\section*{The Schmid--Bulgadaev transition from scaling and duality}

\subsection*{1. Circuit, premises, conventions}

A Josephson junction with energy $-E_J\cos\varphi$ connects node $0$ of a semi-infinite chain to ground. Node $j=0,1,\dots$ has flux $\Phi_j$, voltage $\dot\Phi_j$ and capacitance $C_g$ to ground. The junction phase is $\varphi=2e\Phi_0/\hbar$, with $e>0$. Neighbouring nodes are joined by symmetric two-junction loops of total capacitance $C_J$, each threaded by a flux $xh/2e$.

\begin{itemize}
\item[P1.] There are no quasiparticles. The loops have no geometric inductance and no phase slips, and act as linear inductors $L=L_0/|\cos\pi x|$.
\item[P2.] The frequencies of the junction dynamics lie far below the chain frequency $\omega_L$ defined in \eqref{eq:D}.
\item[P3.] Like every node flux, $\varphi$ ranges over the real line. Thermal paths are periodic in imaginary time $\tau$.
\end{itemize}

The period is $b=\hbar/k_BT$. Write $\Omega=2\pi/b$, $\omega_n=n\Omega$ and $\varphi(\tau)=\sum_n\varphi_ne^{-i\omega_n\tau}$. Actions are in units of $\hbar$, so that $Z=\int\mathcal D\varphi\,e^{-S}$. The resistance quantum is that of Cooper pairs,
\begin{equation}
R_Q=\frac{h}{4e^2}=6.45\ \mathrm{k\Omega}.
\end{equation}

\subsection*{2. The chain is an Ohmic shunt}

By P1 the chain action is Gaussian:
\begin{equation}
S_{\rm ch}=\frac{b}{2\hbar}\sum_n\sum_{j\ge0}\Bigl[y\,|\Phi_{j,n}|^2+\kappa\,|\Phi_{j+1,n}-\Phi_{j,n}|^2\Bigr],
\end{equation}
with $y=C_g\omega_n^2$ and $\kappa=1/L+C_J\omega_n^2$. Up to a constant factor in $Z$, integrating out the nodes $j\ge1$ is the same as minimising over them. This leaves $D|\Phi_{0,n}|^2$ in place of the sum over $j$. The chain starting at node $1$ is a copy of the whole chain, so
\begin{equation}
D=y+\min_u\bigl[\kappa(1-u)^2+Du^2\bigr]=y+\frac{\kappa D}{\kappa+D}.
\end{equation}
Hence $D^2-yD-y\kappa=0$. The positive root is
\begin{equation}\label{eq:D}
D=\frac{C_g\omega^2}{2}+\frac{|\omega|}{R}\sqrt{1+\frac{\omega^2}{\omega_L^2}},\qquad
R=\sqrt{\frac{L}{C_g}},\qquad \omega_L^{-2}=L\Bigl(C_J+\frac{C_g}{4}\Bigr).
\end{equation}
By P2 the square root in $D$ is set to $1$. The term $|\omega|/R$ is the kernel of a resistor $R$, which the flux $x$ tunes. Let $C$ be the junction capacitance plus $C_g/2$, and put $E_C=e^2/2C$. Substituting $\Phi_0=\hbar\varphi/2e$ and $b|\omega_n|=2\pi|n|$ gives
\begin{equation}\label{eq:S}
S=\frac{\alpha}{2}\sum_n|n|\,|\varphi_n|^2+\int_0^b d\tau\Bigl[\frac m2\dot\varphi^2-\frac{E_J}{\hbar}\cos\varphi\Bigr],
\qquad \alpha=\frac{R_Q}{R},\quad m=\frac{\hbar}{8E_C}.
\end{equation}
From here on a dot denotes $d/d\tau$. The Ohmic term contains no time scale: it is unchanged when $\tau$ is rescaled.

\subsection*{3. A logarithmic kernel}

Both limits of \eqref{eq:S} lead to the sum
\begin{equation}
K(\tau)=\sum_{n\ge1}\frac{f(\omega_n)}{n}\,(1-\cos\omega_n\tau),
\end{equation}
where $f$ falls from $f(0)=1$ to $0$. Write $f$ as a superposition of sharp cutoffs, $f(\omega)=\int_\omega^\infty[-f'(\nu)]\,d\nu$. For a cutoff $\nu\gg\Omega$ the harmonic sum gives $\ln(\nu/\Omega)+\gamma_E$, with $\gamma_E$ Euler's constant. The oscillating part tends to $\sum_{n\ge1}n^{-1}\cos n\theta=-\ln|2\sin(\theta/2)|$, with $\theta=\Omega\tau$. Averaging over $\nu$,
\begin{equation}\label{eq:K}
K(\tau)=\ln\Bigl[\frac{2\Lambda}{\Omega}\sin\frac{\Omega|\tau|}{2}\Bigr],\qquad
\ln\Lambda=\gamma_E-\int_0^\infty f'(\nu)\ln\nu\,d\nu .
\end{equation}
This holds for $\Omega\ll\Lambda$ when $|\tau|$ and $b-|\tau|$ are both much longer than $1/\Lambda$. In that range the shape of $f$ enters through the single frequency $\Lambda$. At $T=0$, $K=\ln\Lambda|\tau|$.

Take charges $q_j=\pm1$ at times $\tau_j$, with $\sum_jq_j=0$, and let $\rho_n=\sum_jq_je^{i\omega_n\tau_j}$. Subtracting $(\sum_jq_j)^2=0$ from $|\rho_n|^2$ gives
\[
|\rho_n|^2=-2\sum_{i<j}q_iq_j\bigl[1-\cos\omega_n(\tau_i-\tau_j)\bigr],
\]
and therefore
\begin{equation}\label{eq:rho}
\sum_{n\ge1}\frac{f(\omega_n)}{n}|\rho_n|^2=-2\sum_{i<j}q_iq_jK(\tau_i-\tau_j).
\end{equation}
Define the partition function of a neutral gas of such charges, with coupling $\eta$ and fugacity $z$:
\begin{equation}\label{eq:gas}
\mathcal Z(\eta,z)=\sum_{N}\frac{z^N}{N!}\sum_{\{q\}\,\rm neutral}\int_0^b d\tau_1\cdots d\tau_N\,
\exp\Bigl[2\eta\sum_{i<j}q_iq_jK(\tau_i-\tau_j)\Bigr].
\end{equation}

\subsection*{4. Weak coupling}

At $E_J=0$ the action \eqref{eq:S} is Gaussian. Since $2\pi m/\alpha=RC$,
\begin{equation}\label{eq:var}
\langle|\varphi_n|^2\rangle=\frac{f(\omega_n)}{\alpha|n|},\qquad f(\omega)=\frac{1}{1+|\omega|RC},
\end{equation}
and \eqref{eq:K} gives $\Lambda=e^{\gamma_E}/RC$. Weak coupling means
\begin{equation}
\epsilon=\frac{E_J}{\hbar\Lambda}\ll1 .
\end{equation}
Expand $Z$ in $E_J$ and write each cosine as $\frac12\sum_{q=\pm1}e^{iq\varphi}$; each exponential transfers one Cooper pair. The integral over the zero mode $\varphi_0$ enforces $\sum_jq_j=0$. The other modes give the Gaussian average
\[
\Bigl\langle e^{i\sum_jq_j\varphi(\tau_j)}\Bigr\rangle=\exp\Bigl[-\frac1\alpha\sum_{n\ge1}\frac{f(\omega_n)}{n}|\rho_n|^2\Bigr].
\]
With \eqref{eq:rho},
\begin{equation}\label{eq:Zweak}
Z\propto\mathcal Z\bigl(1/\alpha,\;E_J/2\hbar\bigr).
\end{equation}

\paragraph{Scaling.} Work at $T=0$. By \eqref{eq:K} we may replace $f$ by another cutoff function with the same $\Lambda$. Choose $F(|\omega|/\Lambda)$, infinitely differentiable, equal to $1$ near zero and to $0$ at large argument. Lower the cutoff to $\Lambda_l=\Lambda e^{-l}$ by splitting $\varphi=\varphi_s+\varphi_f$ into independent Gaussian fields. The slow field has cutoff $\Lambda_l$. The fast field has the remaining propagator,
\begin{equation}\label{eq:g}
g(\tau)=\int\frac{d\omega}{2\pi}\,e^{-i\omega\tau}\,\frac{2\pi}{\alpha|\omega|}
\Bigl[F\Bigl(\frac{|\omega|}{\Lambda}\Bigr)-F\Bigl(\frac{e^l|\omega|}{\Lambda}\Bigr)\Bigr].
\end{equation}
Frullani's integral, $\int_0^\infty[F(u)-F(e^lu)]\,du/u=l$, gives $g(0)=2l/\alpha$. To first order in $E_J$ the Josephson term is replaced by its average over the fast field:
\begin{equation}
E_J\langle\cos(\varphi_s+\varphi_f)\rangle_f=E_Je^{-g(0)/2}\cos\varphi_s=E_Je^{-l/\alpha}\cos\varphi_s .
\end{equation}
Measured against the new cutoff, the coupling is $\epsilon(l)=E_Je^{-l/\alpha}/\hbar\Lambda_l$. Thus
\begin{equation}\label{eq:flowJ}
\frac{d\epsilon}{dl}=\Bigl(1-\frac1\alpha\Bigr)\epsilon=\Bigl(1-\frac{R}{R_Q}\Bigr)\epsilon .
\end{equation}
The $1$ comes from the change of cutoff and the $-R/R_Q$ from the phase fluctuations. The shift $\varphi\to\varphi+\pi$ reverses the sign of $\epsilon$ and leaves the Gaussian action unchanged, so the flow of $\epsilon$ has no term in $\epsilon^2$.

\subsection*{5. The resistance is not renormalised}

Equation \eqref{eq:flowJ} has a constant coefficient if $\alpha$ does not flow. The second cumulant of the Josephson term adds to the slow action
\begin{equation}
\delta S=-\frac{E_J^2}{4\hbar^2}e^{-g(0)}\iint d\tau\,d\tau'
\Bigl[(e^{g}-1)\cos(\varphi_s-\varphi_s')+(e^{-g}-1)\cos(\varphi_s+\varphi_s')\Bigr],
\end{equation}
where $g=g(\tau-\tau')$ and $\varphi_s'=\varphi_s(\tau')$. The spectrum in \eqref{eq:g} is smooth and vanishes both near $\omega=0$ and at large $|\omega|$. So $g(s)$, and with it $e^{\pm g(s)}-1$, decays faster than any power of $s$.

The second term in $\delta S$ is therefore $\cos2\varphi_s$ plus derivative terms. The first, expanded to second order in $\varphi_s-\varphi_s'$, adds to the Ohmic kernel $\alpha|\omega|/2\pi$ the amount
\begin{equation}
\delta(\omega)=\frac{E_J^2}{2\hbar^2}e^{-g(0)}\int_{-\infty}^{\infty}ds\,\bigl(e^{g(s)}-1\bigr)(1-\cos\omega s).
\end{equation}
Since $1-\cos\omega s\le\omega^2s^2/2$ and the second moment of $|e^g-1|$ is finite, $|\delta(\omega)|$ is bounded by a constant times $\omega^2$. This changes $m$ and leaves $\alpha$ alone. The Ohmic kernel, by contrast, corresponds to a tail $1/s^2$:
\begin{equation}
|\omega|=\frac1\pi\int_{-\infty}^{\infty}ds\,\frac{1-\cos\omega s}{s^2}.
\end{equation}
In a connected cumulant of any order all times are linked by factors $g$, so no such tail arises. The field cannot be rescaled, because the period $2\pi$ of the cosine is fixed, and rescaling $\tau$ leaves the Ohmic term unchanged. Hence, at every order in $\epsilon$,
\begin{equation}\label{eq:alpha}
\frac{d\alpha}{dl}=0 .
\end{equation}

The generated terms decay under the flow near $\alpha=1$. The ratio of an $\omega^2$ term to the Ohmic term at the cutoff is proportional to $\Lambda_l$ and falls as $e^{-l}$. A harmonic $\cos p\varphi$ acquires the factor $e^{-p^2g(0)/2}$, so its scaling exponent is $1-p^2/\alpha$. This is negative for $p\ge2$ and $\alpha<4$.

\subsection*{6. Strong coupling and duality}

For $E_J\gg E_C$ the phase stays near the minima $2\pi\times$integer and moves between them by phase slips. Without the Ohmic term, the stationary paths of \eqref{eq:S} obey $\ddot\varphi=\omega_p^2\sin\varphi$, with $\hbar\omega_p=\sqrt{8E_JE_C}$. The path from $0$ to $2\pi$ is
\begin{equation}
\varphi=4\arctan e^{\omega_p\tau},\qquad \dot\varphi=\frac{2\omega_p}{\cosh\omega_p\tau}.
\end{equation}
On it the kinetic term equals the potential term $(E_J/\hbar)(1-\cos\varphi)$. Its action, counted from that of a path at rest in a minimum, is
\begin{equation}
S_0=m\int\dot\varphi^2\,d\tau=8m\omega_p=\sqrt{8E_J/E_C}.
\end{equation}
The premises of this section are
\begin{equation}\label{eq:prem}
S_0\gg1,\qquad \omega_pRC=\frac{\pi S_0}{4\alpha}\gg1,\qquad \Omega\ll\omega_p\ll\omega_L .
\end{equation}
The first makes the slips dilute. The second makes the Ohmic kernel small against $m\omega^2$ at $\omega_p$, so we evaluate the Ohmic term on the undamped paths.

Give a slip of either sign the weight $(W/2\hbar)\,d\tau$. The phase-slip amplitude $W\propto e^{-S_0}$ includes the fluctuations about the path and is fixed by the isolated junction,
\begin{equation}\label{eq:H}
H=4E_C(\hat N-n_g)^2-E_J\cos\varphi ,
\end{equation}
where $\hat N$ counts pairs. There the offset charge $n_g$ attaches a factor $e^{\pm2\pi in_g}$ to each slip. Summing over independent slips gives $Z\propto\exp[(W/k_BT)\cos2\pi n_g]$. The lowest band is thus $E_0(n_g)=\mathrm{const}-W\cos2\pi n_g$, and
\begin{equation}\label{eq:W}
W=\tfrac12\bigl[E_0(\tfrac12)-E_0(0)\bigr].
\end{equation}

Now restore the shunt. A path with slips of signs $q_j$ at times $\tau_j$ has
\[
\dot\varphi=\sum_jq_j\,\frac{2\omega_p}{\cosh\omega_p(\tau-\tau_j)},
\]
and P3 requires $\sum_jq_j=0$. The Fourier transform of one pulse is $2\pi/\cosh(\pi\omega/2\omega_p)$. Dividing by $-i\omega_nb=-2\pi in$,
\begin{equation}
\varphi_n=\frac{i\rho_n}{n\cosh(\pi\omega_n/2\omega_p)} .
\end{equation}
The Ohmic term of \eqref{eq:S} becomes
\begin{equation}\label{eq:fs}
\alpha\sum_{n\ge1}\frac{f(\omega_n)}{n}|\rho_n|^2,\qquad f(\omega)=\frac{1}{\cosh^2(\pi\omega/2\omega_p)} .
\end{equation}
For this $f$, the integral in \eqref{eq:K} gives $\Lambda=0.920\,\omega_p$. Using \eqref{eq:rho} and summing over all slip configurations,
\begin{equation}\label{eq:Zstrong}
Z\propto\mathcal Z\bigl(\alpha,\;W/2\hbar\bigr).
\end{equation}

Equations \eqref{eq:Zweak} and \eqref{eq:Zstrong} describe the same gas. This is the duality: at times long against $1/\Lambda$, each limit taken with its own $\Lambda$,
\begin{equation}
\text{pair transfer}\leftrightarrow\text{phase slip},\qquad E_J\leftrightarrow W,\qquad \frac{R}{R_Q}\leftrightarrow\frac{R_Q}{R}.
\end{equation}
Read backwards, Section 4 turns the slip gas into an Ohmic action for a dual phase, with coefficient $1/\alpha$ and a cosine of amplitude $W$. Sections 4 and 5 apply to that action unchanged. So $\alpha$ is again not renormalised, and $w=W/\hbar\Lambda$ obeys
\begin{equation}\label{eq:flowW}
\frac{dw}{dl}=(1-\alpha)\,w=\Bigl(1-\frac{R_Q}{R}\Bigr)w .
\end{equation}

Both flows can also be read from \eqref{eq:gas}. Replacing $\Lambda$ by $\Lambda e^{-l}$ lowers $K$ by $l$. Neutrality gives $\sum_{i<j}q_iq_j=-N/2$, so the term of order $N$ gains a factor $e^{\eta Nl}$. The change $z\to ze^{-\eta l}$ cancels it. Hence $z/\Lambda$ scales as $e^{(1-\eta)l}$, which is \eqref{eq:flowJ} for $\eta=1/\alpha$ and \eqref{eq:flowW} for $\eta=\alpha$.

\subsection*{7. The phase boundary}

Because $\alpha$ is constant, the flows integrate to
\begin{equation}\label{eq:sol}
\epsilon(l)=\epsilon_0\,e^{(1-1/\alpha)l},\qquad w(l)=w_0\,e^{(1-\alpha)l},
\end{equation}
where $\epsilon_0$ and $w_0$ are the values at $l=0$. Each solution holds while its coupling is small.

For $R<R_Q$, a weak Josephson coupling grows and a weak slip amplitude decays. Both flows point towards a phase confined to one minimum.

For $R>R_Q$, a weak slip amplitude grows and a weak Josephson coupling decays. Both flows point towards a junction that transfers no pairs.

The two limits thus change stability at the same resistance. To join them we add one premise.
\begin{itemize}
\item[P4.] For $\alpha\ne1$ the limits $\epsilon=0$ and $w=0$ are the ends of one flow line, with no fixed point between them.
\end{itemize}
Then the sign of $\alpha-1$ decides the end point of the flow for any $E_J/E_C$, and the boundary is
\begin{equation}\label{eq:boundary}
\boxed{R=R_Q=6.45\ \mathrm{k\Omega}.}
\end{equation}

\subsection*{8. Resistance at finite temperature}

Bias the junction and the line in parallel with a current $I$. Let $V$ be the mean voltage and $R_{\rm lin}=\lim_{I\to0}V/I$.

\paragraph{Strong coupling.} The bias adds $-\hbar I\varphi/2e$ to the energy, so a forward slip releases $E=hI/2e$. The $N=2$ term of \eqref{eq:Zstrong} is the second-order term of a perturbation $(W/2)(A+A^\dagger)$, where $A$ makes one slip and has the correlator
\begin{equation}
\langle A(\tau)A^\dagger(0)\rangle=e^{-2\alpha K(\tau)} .
\end{equation}
We work to second order in $W$, with $\Omega$ and $|E|/\hbar$ far below $\Lambda$. Fermi's golden rule gives the forward rate
\begin{equation}
r(E)=\Bigl(\frac{W}{2\hbar}\Bigr)^2\int_{-\infty}^{\infty}dt\;e^{iEt/\hbar}\,e^{-2\alpha K(it+0)} .
\end{equation}
A thermal correlator is analytic for $0<\mathrm{Re}\,\tau<b$, so the contour may be moved to $t=s-ib/2$. On this line \eqref{eq:K} applies, and the sine becomes $\cosh(\Omega s/2)$:
\begin{equation}
r(E)=\Bigl(\frac{W}{2\hbar}\Bigr)^2e^{E/2k_BT}\Bigl(\frac{\Omega}{2\Lambda}\Bigr)^{2\alpha}
\int_{-\infty}^{\infty}\frac{e^{iEs/\hbar}\,ds}{\cosh^{2\alpha}(\Omega s/2)} .
\end{equation}
The substitution $v=e^{2u}$ reduces the integral to Euler's beta integral,
\[
\int_{-\infty}^{\infty}\frac{e^{iku}\,du}{\cosh^{2\alpha}u}=2^{2\alpha-1}\frac{|\Gamma(\alpha+ik/2)|^2}{\Gamma(2\alpha)} .
\]
With $u=\Omega s/2$ and $k=2E/\hbar\Omega$,
\begin{equation}\label{eq:rate}
r(E)=\frac{W^2}{4\hbar^2\Lambda}\Bigl(\frac{\Omega}{\Lambda}\Bigr)^{2\alpha-1}e^{E/2k_BT}\,
\frac{|\Gamma(\alpha+iE/\hbar\Omega)|^2}{\Gamma(2\alpha)} .
\end{equation}
The backward rate is $r(-E)=e^{-E/k_BT}r(E)$. Each slip carries a flux $h/2e$, so
\begin{equation}
V=\frac{h}{2e}\bigl[r(E)-r(-E)\bigr]\;\longrightarrow\;\Bigl(\frac{h}{2e}\Bigr)^2\frac{r(0)}{k_BT}\,I\qquad(I\to0).
\end{equation}
Use $(h/2e)^2=hR_Q$ and $h/k_BT=4\pi^2/\Omega$. Then
\begin{equation}\label{eq:Rlin}
\boxed{R_{\rm lin}=\pi^2R_Q\,\frac{\Gamma(\alpha)^2}{\Gamma(2\alpha)}\Bigl(\frac{W}{\hbar\Lambda}\Bigr)^2
\Bigl(\frac{2\pi k_BT}{\hbar\Lambda}\Bigr)^{2R_Q/R-2}.}
\end{equation}
The last two factors equal $w_T^2$, where $w_T$ is the running amplitude \eqref{eq:sol} at $l=\ln(\Lambda/\Omega)$. Temperature therefore stops the flow at $\Lambda_l=\Omega$, and the premise of second-order perturbation theory is $w_T\ll1$.

For $R<R_Q$, $w_T$ decreases on cooling. The premise stays satisfied and $R_{\rm lin}$ vanishes as $T^{2R_Q/R-2}$: the junction is superconducting. At $R=R_Q$ the resistance \eqref{eq:Rlin} is independent of $T$. For $R>R_Q$ it rises on cooling, and $w_T$ reaches $1$ at $\Omega=\Lambda w_0^{1/(1-\alpha)}$.

\paragraph{Weak coupling.} By Th\'evenin's theorem the bias acts as a voltage $IR$ in series with $R$, so a transferred pair releases $E=2eIR$. By duality its rate is \eqref{eq:rate} with $W\to E_J$ and $\alpha\to1/\alpha$. The pair current is $I_J=2e[r(E)-r(-E)]$, which tends to $G_JIR$ at small bias, with
\begin{equation}
G_J=\frac{4e^2r(0)}{k_BT}=\frac{\pi^2}{R_Q}\,\frac{\Gamma(1/\alpha)^2}{\Gamma(2/\alpha)}\,\epsilon_0^2
\Bigl(\frac{2\pi k_BT}{\hbar\Lambda}\Bigr)^{2R/R_Q-2}.
\end{equation}
The line carries the rest of the current, so $V=R(I-I_J)$ and, to second order in $E_J$,
\begin{equation}
R_{\rm lin}=R\,(1-RG_J).
\end{equation}
For $R>R_Q$, $G_J$ vanishes as $T\to0$ and $R_{\rm lin}\to R$. The whole current then flows in the line: the junction is insulating.

\subsection*{9. Illustration: tuning a chain through the boundary}

Take a model circuit whose parameters are all assumed. The chain has $L_0=0.4$ nH, $C_g=0.02$ fF and $C_J=10$ fF. The end junction has $E_J/h=8$ GHz and $E_C/h=1$ GHz.

Then $S_0=8.0$, $\omega_p/2\pi=8.00$ GHz and $\Lambda/2\pi=7.36$ GHz. Diagonalising \eqref{eq:H} in the basis of pair number and using \eqref{eq:W} gives $W/h=10.7$ MHz, so $w_0=0.00145$.

By \eqref{eq:D} the line impedance is $R=\sqrt{L_0/(C_g|\cos\pi x|)}$. It reaches $R_Q$ at
\begin{equation}
x_c=\frac1\pi\arccos\frac{L_0}{C_gR_Q^2}=0.341.
\end{equation}
The table gives \eqref{eq:Rlin} at $T_1=10$ mK and $T_2=2$ mK.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $R$ (k$\Omega$) & $2R_Q/R-2$ & $R_{\rm lin}(T_1)$ (m$\Omega$) & $R_{\rm lin}(T_2)$ (m$\Omega$)\\
\hline
0 & 4.47 & $0.886$ & 12.6 & 3.03\\
0.25 & 5.32 & $0.427$ & 42.4 & 21.3\\
0.341 & 6.45 & $0$ & 134 & 134\\
0.4 & 8.04 & $-0.396$ & 400 & 757\\
\hline
\end{tabular}
\end{center}

The parameters in the premises take their least favourable values at the ends of the table. At $x=0$, $\omega_pRC=4.4$. At $x=0.4$, $\omega_p/\omega_L=0.18$ and $w_{T_2}=0.0028$. At $T_1$, $\Omega/\Lambda=0.18$.

Cooling from $T_1$ to $T_2$ lowers the resistance by a factor of 4.16 at $x=0$ and raises it by a factor of 1.89 at $x=0.4$. With $E_J$ and $E_C$ held fixed, the curves of $R_{\rm lin}$ against flux for the two temperatures cross at $x_c$, where the line impedance equals $R_Q$ and $R_{\rm lin}=\pi^2R_Qw_0^2=134$ m$\Omega$.

The flux $x$ runs from 0 to 0.4 in the figure, which shows \eqref{eq:Rlin} on a logarithmic scale at $T_1=10$ mK and $T_2=2$ mK, for $E_J/h=8$ GHz and $E_C/h=1$ GHz. Both curves rise with $x$, and the transition shows in their order. Below $x_c=0.341$ the colder curve is the lower one and the junction is superconducting; above $x_c$ it is the upper one and the flow points towards the insulator.

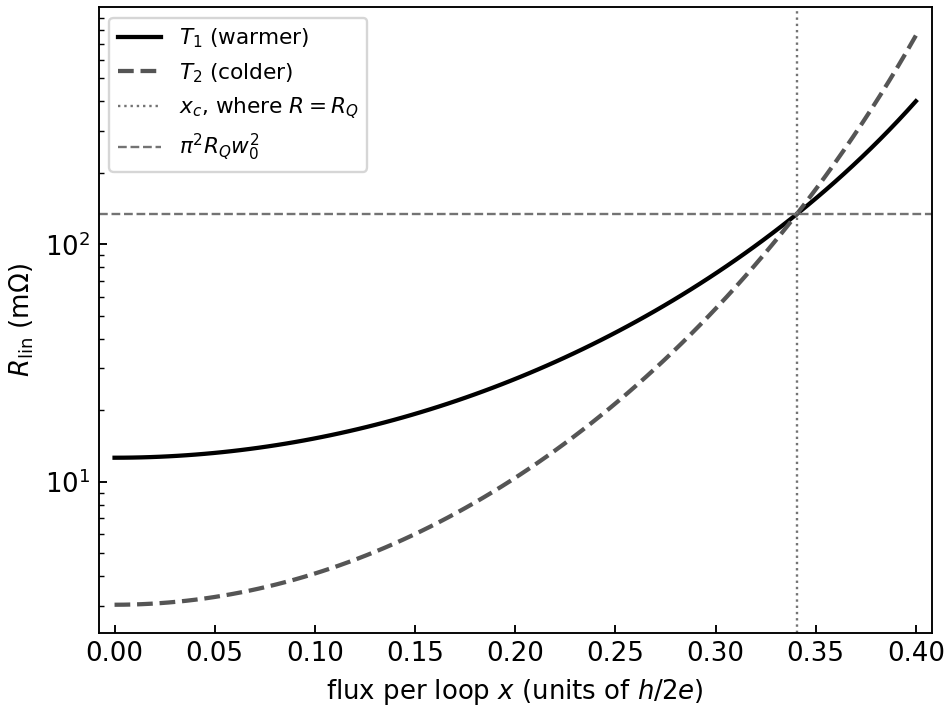

